Student: A reverse-osmosis stage in an ultrapure water plant splits its feed into permeate, which passes the membrane, and concentrate, which does not. The recovery Y is the permeate flow divided by the feed flow. Suppose the feed is undersaturated in every salt. Why should anything stop me from taking Y as close to 1 as I like?

Lecturer: Because the water leaves and the ions stay. Their concentrations rise along the channel as the water is withdrawn, and they rise again across the thin layer of liquid next to the membrane. We will calculate both increases and find the recovery at which the liquid touching the membrane reaches saturation, or a stated supersaturation if an antiscalant is added. That recovery is the scaling limit, scale being the solid deposited on the membrane.

Student: Then fix the salt and the premises first, so that I can see what each step rests on.

Lecturer: One formula unit of the solid contains a cations of charge number +z₊, b anions of charge number −z₋, and n molecules of water of crystallisation. Both z₊ and z₋ are positive. The formula unit is neutral, and I write ν for its number of ions:

a z₊ = b z₋,   ν = a + b.   (1)

There are six premises.

Premise 1. The stage is in a steady state at a uniform temperature T. The liquid has constant density, so volume flows add.

Premise 2. The liquid passes once along a channel of length L, with membrane area w per unit length. Its bulk is mixed over each cross-section and carries ions along the channel by flow alone. Between bulk and membrane lies a flat film of prescribed thickness δ, which carries nothing along the channel. Water crosses the film and the membrane with a prescribed volume flux J > 0, a volume per unit area and time. Both J and δ are uniform along the channel.

Premise 3. Rejection is full: no ions pass the membrane.

Premise 4. The ions are free, forming no pairs or complexes. Their activity coefficients γ₊ and γ₋ have the same values in feed, bulk and film. The activity of water is 1, the solid is pure, and all standard chemical potentials are constant throughout the stage.

Premise 5. In the film the ions move by convection, diffusion and electrical migration according to the Nernst–Planck equation, with constant diffusion coefficients D₊ and D₋.

Premise 6. No solid forms as long as the saturation ratio, which I define next, nowhere exceeds a stated value Smax ≥ 1. An operating state is admissible when it meets this condition.

Student: Why do you need a special ratio? I would compare the concentration of the salt with its solubility.

Lecturer: The feed may contain other salts, so the two ions need not be present in the proportion a : b, and then there is no single concentration of the salt to compare. The Gibbs energy tells us which combination of the two concentrations matters. For ion i, where i stands for + or −, at molar concentration cᵢ, the chemical potential is

μᵢ = μᵢ° + RT ln(γᵢcᵢ/c°),   (2)

with R the gas constant and c° = 1 mol/L the standard concentration. Forming one mole of solid takes a moles of cations, b moles of anions and n moles of water out of the solution, so the Gibbs energy changes by

ΔG = μ°(solid) − aμ₊ − bμ₋ − nμ°(water).

Solid and water appear with their standard values by premise 4. A local electric potential φ would add to aμ₊ + bμ₋ the term (a z₊ − b z₋)Fφ, where F is the Faraday constant, and this vanishes by (1). Now define the solubility product Ksp by

RT ln Ksp = μ°(solid) − aμ₊° − bμ₋° − nμ°(water),

and the ion-activity product by

IAP = (γ₊c₊/c°)^a (γ₋c₋/c°)^b.   (3)

Both are pure numbers. On inserting (2) into ΔG, the standard terms give RT ln Ksp and the logarithms give −RT ln IAP. Hence

ΔG = −RT ln S,   S = IAP/Ksp.   (4)

This S is the saturation ratio. For S < 1, forming the solid would raise the Gibbs energy. At S = 1 solid and solution are in equilibrium, and for S > 1 forming the solid lowers the Gibbs energy.

Student: Then I object to premise 6. With Smax above 1 you admit states in which precipitation is favourable. How can an antiscalant overrule (4)?

Lecturer: Equation (4) gives the direction of the change and leaves its rate open. In this model the antiscalant alters neither Ksp nor the activities nor the diffusion coefficients. Premise 6 says that it holds off deposition within the stage up to the ratio Smax. That value is an input, which we do not derive. Setting Smax = 1 gives the criterion of saturation itself, for which (4) is sufficient justification.

Notice the convention too: Smax is a ratio of activity products. If the tolerance is stated as a factor σ by which both ion concentrations may exceed those of a saturated solution, then (3) gives Smax = σ^ν.

Student: Accepted. Now show me how the concentrations grow along the channel.

Lecturer: Let x run from the inlet, x = 0, to the outlet, x = L. Let Q(x) be the volume flow in the channel and Cᵢ(x) the bulk concentration of ion i, with feed values Q₀ and Cᵢ₀. A slice of length dx has membrane area w dx. It loses water at the rate Jw dx and ions at the rate Nᵢw dx, where Nᵢ is the molar flux of ion i towards the membrane. In an admissible state no solid forms, so the steady balances are

dQ/dx = −wJ,   d(QCᵢ)/dx = −wNᵢ.   (5)

By premise 3, Nᵢ = 0, and therefore QCᵢ = Q₀Cᵢ₀ at every x. Define the local recovery y(x) = 1 − Q(x)/Q₀, the fraction of the feed water withdrawn upstream of x. Then Q = Q₀(1 − y), and

Cᵢ(x) = Cᵢ₀/(1 − y(x)).   (6)

Integrating the first balance gives y = wJx/Q₀. Thus y increases from 0 at the inlet to Y = wJL/Q₀ at the outlet.

Student: But you said that ions accumulate next to the membrane. Those ions must be missing from the bulk, and (6) makes no allowance for them.

Lecturer: In a steady state the amount held in the film is constant, so it takes nothing further from the stream. The same argument fixes the flux within the film. Let ξ be the coordinate across it, with ξ = 0 at the bulk and ξ = δ at the membrane. Nothing accumulates, nothing reacts and nothing is carried sideways, so Nᵢ is independent of ξ. It is zero at the membrane, and hence zero throughout the film.

Write cᵢ(ξ) for the concentration in the film, with cᵢ(0) = Cᵢ. Let ψ = Fφ/(RT) be the dimensionless potential, and let a prime mean d/dξ. The Nernst–Planck fluxes, counted positive towards the membrane, are

N₊ = Jc₊ − D₊(c₊′ + z₊c₊ψ′),
N₋ = Jc₋ − D₋(c₋′ − z₋c₋ψ′).   (7)

The first term is transport by the water, and the bracket contains diffusion and migration. Set each flux to zero and divide by Dᵢcᵢ:

(ln c₊)′ = J/D₊ − z₊ψ′,
(ln c₋)′ = J/D₋ + z₋ψ′.   (8)

Student: Now you are stuck. The two ions diffuse at different rates, and the field depends on all the other ions in the water. You cannot integrate either equation without knowing ψ, so how can a single polarisation factor describe both?

Lecturer: By (3) we need the product c₊^a c₋^b, and that can be found without ψ. Multiply the first equation of (8) by a, the second by b, and add:

[ln(c₊^a c₋^b)]′ = J(a/D₊ + b/D₋) − (a z₊ − b z₋)ψ′.

The last bracket is zero by (1). The field drops out, whatever its profile and whichever other ions produce it. Define a diffusion coefficient Dₛ for the salt by

ν/Dₛ = a/D₊ + b/D₋.

The equation becomes

[ln(c₊^a c₋^b)]′ = νJ/Dₛ.   (9)

Its right side is a positive constant. The product therefore increases across the film and is largest at the membrane. Integration from 0 to δ gives

c₊(δ)^a c₋(δ)^b = P^ν C₊^a C₋^b,   P = exp(Jδ/Dₛ).   (10)

This P is the polarisation factor. It exceeds 1, and it tends to 1 as Jδ/Dₛ tends to zero.

Student: I would have defined a polarisation factor as the concentration at the membrane divided by the concentration in the bulk. Is yours the same thing?

Lecturer: Your definition gives one factor for each ion, P₊ = c₊(δ)/C₊ and P₋ = c₋(δ)/C₋. Dividing (10) by the bulk product shows that

P = (P₊^a P₋^b)^(1/ν),

so P is their geometric mean, weighted by the formula of the salt. If the two are equal, each equals P. That happens, for instance, when the salt is alone in the water and the film is electrically neutral: then z₊c₊ = z₋c₋ at every ξ, and both concentrations rise in the same proportion. In a mixture P₊ and P₋ may differ, and (10) still holds.

Student: Then put the two increases together.

Lecturer: Let IAP₀ be the ion-activity product of the feed, and S₀ = IAP₀/Ksp its saturation ratio. Let Sw(x) be the saturation ratio at the membrane wall. Form the quotient Sw/S₀ from (3) and (4). The solubility product and c° cancel, and by premise 4 so do the activity coefficients:

Sw/S₀ = c₊(δ)^a c₋(δ)^b/(C₊₀^a C₋₀^b).

By (10) the right side equals P^ν (C₊/C₊₀)^a (C₋/C₋₀)^b. By (6) each of the two concentration ratios is 1/(1 − y), and their exponents add to ν. Therefore

Sw(x) = S₀ [P/(1 − y(x))]^ν.   (11)

Since P is uniform and y increases with x, Sw increases along the channel. We already know that S increases across the film. The largest saturation ratio in the whole stage is thus at the membrane at the outlet, where y = Y.

Student: That is a single point at the far end. Wouldn't the average over the membrane be a fairer measure?

Lecturer: Premise 6 is a local condition, as is (4): the solid forms from the liquid at the place where it grows. Because Sw increases along the channel, its average lies below its outlet value. If you set the average equal to Smax, the last stretch of the membrane would be above Smax. So the condition for an admissible state is

S₀ [P/(1 − Y)]^ν ≤ Smax.

All the factors are positive for 0 ≤ Y < 1, and taking the positive ν-th root preserves the inequality:

P/(1 − Y) ≤ (Smax/S₀)^(1/ν).

Multiply both sides by the positive quantity (1 − Y)(S₀/Smax)^(1/ν):

P (S₀/Smax)^(1/ν) ≤ 1 − Y.

This is equivalent to Y ≤ Ymax, with

Ymax = 1 − P [IAP₀/(Smax Ksp)]^(1/(a+b)).   (12)

For Smax = 1 the limit is set by saturation at the membrane. I call that value Ysat:

Ysat = 1 − P (IAP₀/Ksp)^(1/(a+b)).   (13)

Student: Why does P stand outside the root while Smax stands inside? Both are factors by which something exceeds something else.

Lecturer: They multiply different things. The factor P acts on concentrations, so it enters the activity product ν times, just as 1/(1 − Y) does, and the root returns it to the first power. The factor Smax applies to the activity product as a whole and enters once. Comparing (12) with (13),

1 − Ymax = (1 − Ysat)/Smax^(1/ν).   (14)

The quantity 1 − Y is the fraction of the feed discharged as concentrate. To halve its smallest admissible value you need Smax = 2^ν. That is 4 for a salt with two ions in its formula and 8 for a salt with three.

Student: I still suspect a circle. You assumed that nothing precipitates in order to get (6), and then you used (6) to decide when something precipitates.

Lecturer: We calculate the state without solid and then check it against premise 6. For Y ≤ Ymax that state has S ≤ Smax everywhere, so the absence of solid is consistent with the premises. For Y > Ymax it has S > Smax at the outlet, and premise 6 no longer guarantees the absence of solid. We make no use of (6) to describe a stage in which solid is forming.

Student: Here is another difficulty. For a large enough P, (12) is negative. A negative recovery means nothing.

Lecturer: It means that no positive recovery is admissible. From (12), Ymax > 0 is equivalent to

P^ν S₀ < Smax.

By (11), the left side is the saturation ratio at the membrane at the inlet, where y = 0. If it has already reached Smax there, any withdrawal of water takes the membrane downstream above Smax. So an undersaturated feed, S₀ < 1, is not enough to ensure a positive Ysat. That takes S₀ < P^(−ν).

Student: But P contains J, and Y = wJL/Q₀ contains J as well. Isn't (12) an implicit equation in disguise?

Lecturer: At given J and δ the factor P is fixed, and Y can still be varied through the membrane area wL or the feed flow Q₀. Equation (12) limits that variation. You may also ask the reverse question: what flux is admissible at a prescribed recovery? Solve the same inequality for P, which gives P ≤ (1 − Y)(Smax/S₀)^(1/ν). Insert P = exp(Jδ/Dₛ) and take logarithms:

J ≤ Jmax = (Dₛ/δ) ln[(1 − Y)(Smax/S₀)^(1/ν)].   (15)

For Jmax to be positive, the argument of the logarithm must exceed 1. The recovery must therefore lie below

Y∞ = 1 − (S₀/Smax)^(1/ν),   (16)

which is (12) with P = 1. Lowering the flux moves Ymax towards Y∞ but cannot carry it beyond. It also costs membrane: the permeate flow is J times the area, so at a fixed permeate flow the area grows as 1/J.

Student: And if I need a recovery above Y∞, with the same antiscalant?

Lecturer: Then you must lower S₀. Suppose a pretreatment multiplies the feed concentration of the cation by a factor f < 1, replacing the ions it removes with ions that form no solid. At constant activity coefficients, (3) shows that IAP₀ is multiplied by f^a. By (12), the new limit Ymax(f) obeys

1 − Ymax(f) = f^(a/ν) (1 − Ymax).   (17)

For the anion the exponent is b/ν. If several salts can form, each has its own S₀, ν, P and Smax, and hence its own limit (12). An admissible state must satisfy all the conditions, so the smallest of the limits applies. This holds even if two salts share an ion, because below that smallest limit neither of them removes any of it.

Student: Let me attack the premises. Suppose the membrane leaks. Could a recovery that you have declared admissible then become inadmissible?

Lecturer: Not at the same J and δ. A leak means Nᵢ ≥ 0. The second balance in (5) then gives d(QCᵢ)/dx ≤ 0, so that Cᵢ ≤ Cᵢ₀/(1 − y). In the film, keep the fluxes in (7), divide by Dᵢcᵢ and form the same weighted sum as before. The field cancels again, and (9) is replaced by

[ln(c₊^a c₋^b)]′ = νJ/Dₛ − aN₊/(D₊c₊) − bN₋/(D₋c₋).

The two new terms are zero or negative, so the product rises across the film by a factor of at most P^ν. Both increases are then no greater than before, and (11) is an upper bound on the saturation ratio. Every recovery admitted by (12) remains admissible.

Student: Next, the uniform flux. If J falls along the channel, the polarisation is strongest at the inlet. Why should the outlet still be the critical place?

Lecturer: It need not be, and we can state the condition. Equation (6) used no uniformity, and the film was solved separately at each x. So (11) remains valid with a local factor P(x). Take its logarithm and differentiate, using 1 − y = Q/Q₀ and dQ/dx = −wJ:

d(ln Sw)/dx = ν [d(ln P)/dx + wJ/Q].

If the bracket is nowhere negative, the maximum of Sw is at the outlet, and (12) holds with the outlet value of P. Otherwise you must require

y(x) ≤ 1 − P(x)(S₀/Smax)^(1/ν)

at every x. The outlet condition is one of these, so it remains necessary, but it may no longer be sufficient.

Student: Last, the activity coefficients. You concentrate the water and still hold them constant. Where would a change in them enter?

Lecturer: Let diffusion be driven by the gradient of ln(γᵢcᵢ), as (2) suggests, with the same constant Dᵢ. Then (8) to (10) hold with γᵢcᵢ in place of cᵢ, and the activity product still rises by P^ν across the film. The balance (6), however, concerns concentrations. Define the mean activity coefficient γ± = (γ₊^a γ₋^b)^(1/ν), and let g be its value in the bulk at the outlet divided by its value in the feed. The outlet value of Sw becomes S₀[gP/(1 − Y)]^ν, and it equals Smax when

1 − Y = gP (S₀/Smax)^(1/ν).

Here g depends on the composition of the concentrate and therefore on Y, so this equation has still to be solved, with a law for γ± supplied. Premise 4 sets g = 1 and makes the solution explicit. The range of validity of (12) is thus that of premises 1 to 6, together with P^ν S₀ < Smax for a positive limit.

Student: Then give me numbers. How much recovery does an antiscalant buy against gypsum?

Lecturer: Gypsum is CaSO₄·2H₂O, so a = b = 1, z₊ = z₋ = 2, n = 2 and ν = 2. We treat a model of it with assumed round parameters, and the results belong to that model. Assume Ksp = 3 × 10⁻⁵ and γ₊ = γ₋ = 0.6. Assume diffusion coefficients D₊ = 8 × 10⁻¹⁰ m²/s for calcium and D₋ = 10⁻⁹ m²/s for sulfate, and a film thickness δ = 4 × 10⁻⁵ m. The antiscalant is assumed to allow Smax = 3.

The feed contains 2 mol/m³ of calcium and 3 mol/m³ of sulfate. The remaining charge is balanced by a singly charged cation that forms no solid in the model. The flux is J = 5 × 10⁻⁶ m/s.

With c° = 1000 mol/m³, equations (3) and (4) give for the feed

IAP₀ = 2.16 × 10⁻⁶,   S₀ = 0.0720.

The feed is undersaturated. For the film,

Dₛ = 2D₊D₋/(D₊ + D₋) = 8.89 × 10⁻¹⁰ m²/s,
Jδ/Dₛ = 0.225,   P = 1.252.

The limits without and with the antiscalant follow from (13) and (12):

Ysat = 1 − P√S₀ = 0.664,
Ymax = 1 − P√(S₀/Smax) = 0.806.

The volume of concentrate per unit volume of permeate is (1 − Y)/Y. The antiscalant lowers it from 0.506 to 0.241.

Student: I want to check that by going forward from the concentrations.

Lecturer: At Y = Ymax, (6) multiplies the feed concentrations by 5.15. The concentrate contains 10.3 mol/m³ of calcium and 15.5 mol/m³ of sulfate. Inserted in (3) and (4), these give a bulk saturation ratio of 1.91, so the concentrate itself is supersaturated. The film multiplies this by P² = 1.57, which gives 3 at the membrane, the allowed value.

By (11), the membrane reaches S = 1 where y = Ysat. Since y is proportional to x, that is at x/L = Ysat/Ymax = 0.824. The last 17.6 percent of the membrane area is in contact with supersaturated liquid and relies on the antiscalant.

The saturation ratio at the outlet climbs ever more steeply with the recovery, and at the membrane it stays a factor P² = 1.57 above its bulk value. Both curves are for our gypsum feed, S₀ = 0.0720, at J = 5 × 10⁻⁶ m/s and δ = 4 × 10⁻⁵ m, calculated without solid. The membrane curve crosses S = 1 at Ysat = 0.664 and reaches Smax = 3 at Ymax = 0.806, beyond which the states shown are no longer admissible.

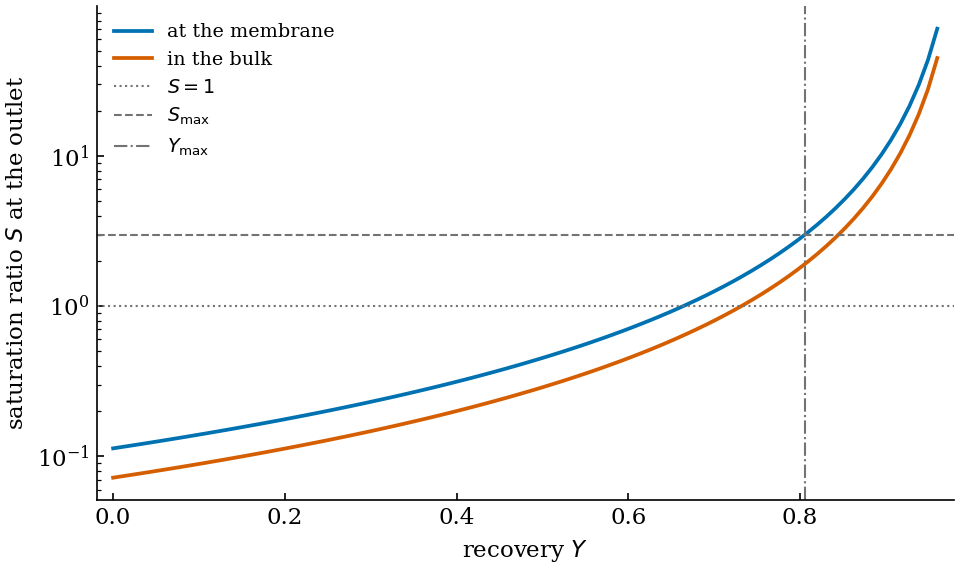

Student: Suppose I had ignored the film, or that I need a recovery of 0.82 from this feed.

Lecturer: Ignoring the film, you would have used (16) and found Y∞ = 0.845. At that recovery and the given flux, the saturation ratio at the membrane at the outlet would be P²Smax = 4.70, above the allowed value.

Your target of 0.82 lies between Ymax and Y∞, so it is inadmissible at the given flux but can be reached at a lower one. With δ unchanged, (15) gives Jmax = 3.33 × 10⁻⁶ m/s, which takes 1.50 times the membrane area for the same permeate flow. Alternatively, keep the flux and remove calcium. With a/ν = 1/2, equation (17) gives f = [(1 − Y)/(1 − Ymax)]² = 0.861, so the model stage reaches your target if the calcium in the feed is lowered to 1.72 mol/m³.